# Escape and delayed recombination of an isolated Frenkel pair

A recoil that displaces an arsenic atom in GaAs leaves an arsenic vacancy and an arsenic interstitial a short distance apart. This Frenkel pair either recombines, contributing to dynamic annealing, or survives as damage. We derive the recombined fraction as a function of time by two methods. The first solves the diffusion equation with an absorbing boundary. The second uses the statistics of freely moving paths and solves no boundary-value problem.

## Model and result

The model has five premises.

1. **Isolation.** One vacancy and one interstitial occupy an unbounded, uniform, three-dimensional medium with no other traps or sinks.
2. **Neutrality.** Both defects are taken as neutral, and no force acts between them before capture.
3. **Diffusion.** Each performs an independent, isotropic Brownian motion in a continuum, with constant diffusivity $D_I$ for the interstitial and $D_V$ for the vacancy.
4. **Capture.** The pair recombines irreversibly the first time its separation reaches the capture radius $r_c$.
5. **Initial state.** The pair is created at $t=0$ with separation $r_0>r_c$.

Let $\mathbf r$ be the vector from the vacancy to the interstitial, and let $r=|\mathbf r|$. In a time $t$, each Cartesian coordinate of the two defects changes by a Gaussian amount, with variance $2D_It$ and $2D_Vt$ respectively. Variances of independent displacements add, also when the displacements are subtracted. The vector $\mathbf r$ therefore moves like a single Brownian particle with the relative diffusivity

$$D=D_I+D_V .$$

Write $W(t)$ for the probability that the pair has recombined by time $t$. It is also the expected recombined fraction of a collection of such pairs. The rate $f(t)=dW/dt$ is counted per pair created, and $S(t)=1-W(t)$ is the survival probability. The initial gap to the capture sphere is

$$\ell=r_0-r_c .$$

The error function and its complement are defined by

$$\operatorname{erfc}z=1-\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-y^2}\,dy .$$

The result to be derived is

$$W(t)=\frac{r_c}{r_0}\operatorname{erfc}\!\left(\frac{r_0-r_c}{\sqrt{4Dt}}\right),\qquad P_{\rm esc}=1-W(\infty)=1-\frac{r_c}{r_0}. \tag{1}$$

## Route 1: diffusion equation and method of images

### The boundary-value problem

Let $p$ be the probability per unit volume of finding an unrecombined pair at separation $\mathbf r$. It obeys $\partial p/\partial t=D\nabla^2p$ outside the capture sphere. Both this equation and the sphere are unchanged by rotations, so $W$ does not depend on the direction of the initial separation. We may average over that direction, which makes $p$ a function of $r$ and $t$:

$$\frac{\partial p}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial p}{\partial r}\right),\qquad p(r,0)=\frac{\delta(r-r_0)}{4\pi r_0^2}. \tag{2}$$

The initial density is normalised to one pair. Immediate capture is represented by the absorbing condition $p(r_c,t)=0$, and the unbounded medium by $p\to0$ as $r\to\infty$.

### Reduction to one dimension

Set $u=rp$ and measure distance from the capture sphere by $x=r-r_c$. The radial operator satisfies

$$\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial p}{\partial r}\right)=\frac1r\frac{\partial^2(rp)}{\partial r^2},$$

so the problem becomes one-dimensional diffusion on the half-line $x>0$:

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(0,t)=0,\qquad u(x,0)=\frac{\delta(x-\ell)}{4\pi r_0}.$$

On the whole line, a unit point source at the origin spreads as

$$g(x,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\!\left(-\frac{x^2}{4Dt}\right).$$

Place a source at $x=\ell$ and an image source of opposite sign at $x=-\ell$:

$$u(x,t)=\frac{g(x-\ell,t)-g(x+\ell,t)}{4\pi r_0}. \tag{3}$$

Each term solves the diffusion equation. Because $g$ is even, the two terms cancel at $x=0$. As $t\to0$ the image concentrates outside the half-line, so the initial condition is met as well. By the uniqueness theorem for decaying solutions of the diffusion equation, (3) is the solution, and $p=u/r$.

### The current into the capture sphere

The survival probability is $S=\int_{r_c}^\infty4\pi r^2p\,dr$. Differentiate it with respect to time and use (2). The integrand becomes a total derivative whose contribution at infinity vanishes, leaving

$$f(t)=-\frac{dS}{dt}=4\pi r_c^2D\left.\frac{\partial p}{\partial r}\right|_{r_c}=4\pi r_cD\left.\frac{\partial u}{\partial x}\right|_{x=0}.$$

The last step uses $\partial p/\partial r=r^{-1}\partial u/\partial x-u/r^2$ and the fact that $u=0$ on the sphere.

Since $\partial g/\partial x=-xg/(2Dt)$, the source and its image contribute equal slopes at $x=0$. Their sum is

$$\left.\frac{\partial u}{\partial x}\right|_{x=0}=\frac{1}{4\pi r_0}\,\frac{\ell}{Dt}\,g(\ell,t).$$

The recombination rate is therefore

$$f(t)=\frac{r_c}{r_0}\,\frac{\ell}{\sqrt{4\pi Dt^3}}\exp\!\left(-\frac{\ell^2}{4Dt}\right). \tag{4}$$

### Integration over time

To integrate $f(t')$ from zero to $t$, substitute $y=\ell/\sqrt{4Dt'}$, for which $dy=-\ell\,dt'/(4\sqrt D\,t'^{3/2})$. The lower limit $t'=0$ maps to $y=\infty$, and

$$W(t)=\frac{r_c}{r_0}\,\frac{2}{\sqrt\pi}\int_{\ell/\sqrt{4Dt}}^\infty e^{-y^2}\,dy=\frac{r_c}{r_0}\operatorname{erfc}\!\left(\frac{\ell}{\sqrt{4Dt}}\right).$$

As $t\to\infty$ the argument tends to zero and the complementary error function tends to one. This gives $W(\infty)=r_c/r_0$ and completes the first derivation of (1).

### Counting the survivors

Integrating the density (3) over space checks the probability balance:

$$S(t)=\frac1{r_0}\int_0^\infty(x+r_c)\,[g(x-\ell,t)-g(x+\ell,t)]\,dx .$$

In the part proportional to $x$, reflecting the image term extends the integral to the whole line. It then equals $\ell$, the mean of a Gaussian centred on $\ell$. The part proportional to $r_c$ contains the area under $g$ between $-\ell$ and $\ell$, which is an error function. Hence

$$S(t)=\left(1-\frac{r_c}{r_0}\right)+\frac{r_c}{r_0}\operatorname{erf}\!\left(\frac{\ell}{\sqrt{4Dt}}\right), \tag{5}$$

and $S+W=1$. The first term counts the pairs that escape. The second counts those that still exist at time $t$ and will recombine later.

## Route 2: first contact of a free path

### A renewal equation

Switch the reaction off and let $\mathbf r$ move through all space, including the interior of the capture sphere. A free path and a reacting path are identical until they first touch the sphere. By premise 4, $W(t)$ is thus the probability that the free path makes its first contact at a time $\tau\le t$.

The three Cartesian displacements of a free path are independent Gaussians. The probability density for arriving, after a time $t$, at a point a distance $r$ from the start is their product:

$$G(r,t)=\frac{1}{(4\pi Dt)^{3/2}}\exp\!\left(-\frac{r^2}{4Dt}\right).$$

We now calculate in two ways the probability that the path lies at time $t$ in a small volume $dV$ at the centre of the sphere. Directly, it is $G(r_0,t)\,dV$, because the path starts a distance $r_0$ from the centre.

Alternatively, sort the paths by their time of first contact. A continuous path cannot reach the centre without crossing the sphere, so this sorting omits none of them. First contact falls in the interval $d\tau$ with probability $dW(\tau)$. By the strong Markov property of Brownian motion, the path then starts afresh from the contact point, independently of its past.

Every contact point lies at the same distance $r_c$ from the centre. The probability of being in $dV$ after the remaining time $t-\tau$ is therefore $G(r_c,t-\tau)\,dV$, wherever contact occurred. Summing over contact times and cancelling $dV$ gives the renewal equation

$$G(r_0,t)=\int_0^tG(r_c,t-\tau)\,dW(\tau). \tag{6}$$

The function $G$ is known, so this is an integral equation for $W$.

### An auxiliary integral

The right side of (6) is a convolution, which a Laplace transform turns into a product. The transform and its inversion both follow from the integral

$$J(a,s)=\int_0^\infty t^{-3/2}\exp\!\left(-\frac{a^2}{4t}-st\right)dt,\qquad a>0,\quad s\ge0 .$$

The substitution $y=a/(2\sqrt t)$ replaces $t^{-3/2}dt$ by $(4/a)\,dy$ once the limits are put in ascending order. With $b=a\sqrt s/2$,

$$J=\frac4aK(b),\qquad K(b)=\int_0^\infty\exp\!\left(-y^2-\frac{b^2}{y^2}\right)dy .$$

For $b>0$, differentiate under the integral sign and then substitute $w=b/y$:

$$\frac{dK}{db}=-2\int_0^\infty\frac{b}{y^2}\,e^{-y^2-b^2/y^2}\,dy=-2\int_0^\infty e^{-b^2/w^2-w^2}\,dw=-2K .$$

The Gaussian integral gives $K(0)=\sqrt\pi/2$, so $K=(\sqrt\pi/2)\,e^{-2b}$ and

$$J(a,s)=\frac{2\sqrt\pi}{a}\,e^{-a\sqrt s}. \tag{7}$$

### Solution in the Laplace domain

Define the transforms

$$\tilde G(r,s)=\int_0^\infty e^{-st}G(r,t)\,dt,\qquad \tilde f(s)=\int_0^\infty e^{-s\tau}\,dW(\tau).$$

Equation (7) with $a=r/\sqrt D$ gives

$$\tilde G(r,s)=\frac{e^{-r\sqrt{s/D}}}{4\pi Dr}.$$

By the convolution theorem, (6) becomes $\tilde G(r_0,s)=\tilde G(r_c,s)\,\tilde f(s)$. Dividing,

$$\tilde f(s)=\frac{r_c}{r_0}\,e^{-\ell\sqrt{s/D}}. \tag{8}$$

The escape probability follows before any inversion. At $s=0$ the transform is the total probability of contact, so $W(\infty)=r_c/r_0$.

This ratio has a direct meaning. The quantity $\tilde G(r,0)=1/(4\pi Dr)$ is the mean total time, per unit volume, that a free path starting at distance $r$ spends at the centre. A path from $r_0$ collects none of this time unless it reaches the sphere, and from there it collects on average $1/(4\pi Dr_c)$. The contact probability is the ratio of the two mean times, from which $D$ cancels.

### Inversion

Read (7) in reverse, now with $a=\ell/\sqrt D$. It states that $e^{-a\sqrt s}$ is the transform of $a\,t^{-3/2}e^{-a^2/4t}/(2\sqrt\pi)$. A distribution on the positive time axis is uniquely determined by its Laplace transform, so (8) implies

$$W(t)=\frac{r_c}{r_0}\,\frac{a}{2\sqrt\pi}\int_0^t\tau^{-3/2}e^{-a^2/4\tau}\,d\tau .$$

The substitution $y=a/(2\sqrt\tau)$ again supplies the factor $4/a$:

$$W(t)=\frac{r_c}{r_0}\,\frac{2}{\sqrt\pi}\int_{a/(2\sqrt t)}^\infty e^{-y^2}\,dy=\frac{r_c}{r_0}\operatorname{erfc}\!\left(\frac{r_0-r_c}{\sqrt{4Dt}}\right).$$

This is (1), obtained without any result of Route 1.

## What each route assumes

Both routes rest on the five premises, which define the range of validity of (1). They use those premises in different forms.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Motion | The density obeys a local diffusion equation | Paths are continuous and have no memory |
| No force | The equation has no drift term | The free displacement is a Gaussian of zero mean |
| Capture | The density vanishes at $r_c$ | Recombination occurs at first contact |
| Spherical symmetry | The initial direction can be averaged out | All contact points share the same $G$ to the centre |
| Three dimensions | $u=rp$ obeys the one-dimensional equation | $G$ has the prefactor $t^{-3/2}$, giving $\tilde G\propto1/r$ at $s=0$ |
| Isolation | No loss term, and $p\to0$ at infinity | The free path continues indefinitely in unbounded space |
| Uniqueness | Of the solution of the diffusion problem | Of the inverse Laplace transform |

**Route 1** takes the absorbing boundary condition as its statement of capture and makes no reference to the interior of the sphere. It yields the spatial distribution (3) of the survivors. It also allows a constant $D$ to be replaced by a prescribed $D(t)$, as during a temperature ramp at fixed $r_c$. The variable $\theta=\int_0^tD(t')\,dt'$ turns the diffusion equation into $\partial p/\partial\theta=\nabla^2p$, so the expression for $W(t)$ in (1) holds with $Dt$ replaced by $\theta$.

**Route 2** imposes no boundary condition. It needs continuous paths, so that none jumps across the sphere, and it needs a constant $D$ to make (6) a convolution in $t$. The motion inside the sphere is a mathematical continuation and assumes nothing about the defects at such separations, because $W$ is fixed by the path up to first contact. This route yields the transform (8) directly. The agreement of the two routes shows that a vanishing boundary density and capture at first contact give the same distribution of recombination times.

## How long recombination is delayed

With the diffusion time $t_D=\ell^2/(4D)$, equation (1) reads

$$\frac{W(t)}{W(\infty)}=\operatorname{erfc}\sqrt{t_D/t}.$$

The ratio $r_c/r_0$ sets how many pairs recombine, and $t_D$ sets when they do so. From (4), $d\ln f/dt=-3/(2t)+t_D/t^2$, so the rate peaks at $t=2t_D/3$.

Half of the eventual recombinations have occurred when the complementary error function equals 1/2, at a time $t_{1/2}$ equal to 4.40 $t_D$. Nine tenths have occurred at a time $t_{9/10}$ equal to 127 $t_D$.

Because $\operatorname{erf}z/z\to2/\sqrt\pi$ as $z\to0$, the fraction still due to recombine in (5) has the long-time form

$$W(\infty)-W(t)\sim\frac{r_c}{r_0}\,\frac{\ell}{\sqrt{\pi Dt}}.$$

This is a power law. Correspondingly, $tf(t)$ falls as $t^{-1/2}$ and its integral diverges. The mean recombination time is infinite even among the pairs that do recombine, although their median time is finite.

## A model arsenic pair in GaAs at 250 K

Take the vacancy as immobile and give the interstitial the diffusivity $D=D_0\exp(-E_m/k_BT)$, where $k_B$ is Boltzmann's constant and $T$ the temperature. We assume a prefactor $D_0$ of 10⁻³ cm²/s, a migration energy $E_m$ of 0.5 eV and a capture radius of 0.5 nm. The three initial separations in the table are also assumed. All the numbers below belong to this neutral model pair and are not measured properties of GaAs.

At 250 K the relative diffusivity is 8.33 nm²/s.

| $r_0$ (nm) | $P_{\rm esc}$ | $t_D$ (s) | $t_{1/2}$ (s) | $t_{9/10}$ (s) | $W$ at 1 s |
|---|---|---|---|---|---|
| 1 | 0.500 | 0.00751 | 0.0330 | 0.951 | 0.451 |
| 1.5 | 0.667 | 0.0300 | 0.132 | 3.80 | 0.269 |
| 3 | 0.833 | 0.188 | 0.825 | 23.8 | 0.0900 |

A wider pair is more likely to escape, and it takes longer to recombine if it does not. Warming the model to 300 K multiplies $D$ by 47.9 and divides $t_D$, $t_{1/2}$ and $t_{9/10}$ by the same factor. At fixed $r_0$ and $r_c$ the escape probability is unchanged.

The recombined fraction $W(t)$ from (1) is plotted against a logarithmic time axis for the three separations at 250 K and for $r_0$ = 1.5 nm at 300 K, all with $r_c$ = 0.5 nm. Each curve approaches the plateau $r_c/r_0$, so a wider pair gives a later rise and a lower plateau. Warming shifts the curve to times shorter by a factor of 47.9 and leaves its plateau at 0.333.

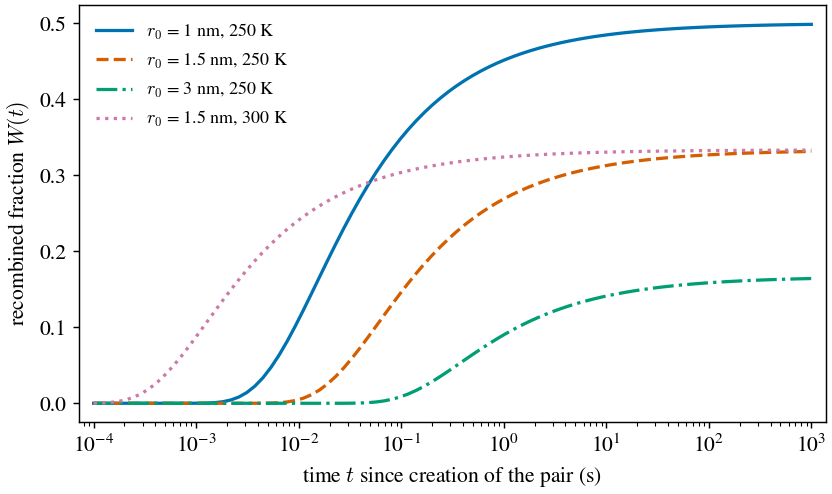

### Recombination before the next ion arrives

Assume that during implantation the pair remains isolated until another ion disturbs it. Let ions arrive as a Poisson process with flux $\Phi$, independently of the motion of the pair. Count as a disturbance any impact within a fixed area $A$ around the pair, assumed to be 100 nm².

Disturbances then occur at the rate $\nu=\Phi A$, and the probability that none has occurred by time $t$ is $e^{-\nu t}$. The probability of recombining before the first disturbance is the transform (8) evaluated at $s=\nu$:

$$P_{\rm rec}=\int_0^\infty e^{-\nu t}f(t)\,dt=\frac{r_c}{r_0}\exp\!\left[-(r_0-r_c)\sqrt{\frac{\Phi A}{D}}\right]. \tag{9}$$

For the pair created at 1.5 nm, the limit at zero flux is 0.333. At finite flux, (9) gives the following values.

| $\Phi$ (cm⁻² s⁻¹) | $1/\nu$ (s) | $P_{\rm rec}$ at 250 K | $P_{\rm rec}$ at 300 K |
|---|---|---|---|
| 10¹² | 1 | 0.236 | 0.317 |
| 10¹³ | 0.100 | 0.111 | 0.284 |
| 10¹⁴ | 0.0100 | 0.0104 | 0.202 |

Flux and temperature enter (9) through the ratio $\Phi/D$. Raising the flux and cooling the wafer therefore both reduce the fraction of pairs that recombine undisturbed. To keep that fraction the same at 250 K as at 300 K, the model requires a flux lower by a factor of 47.9.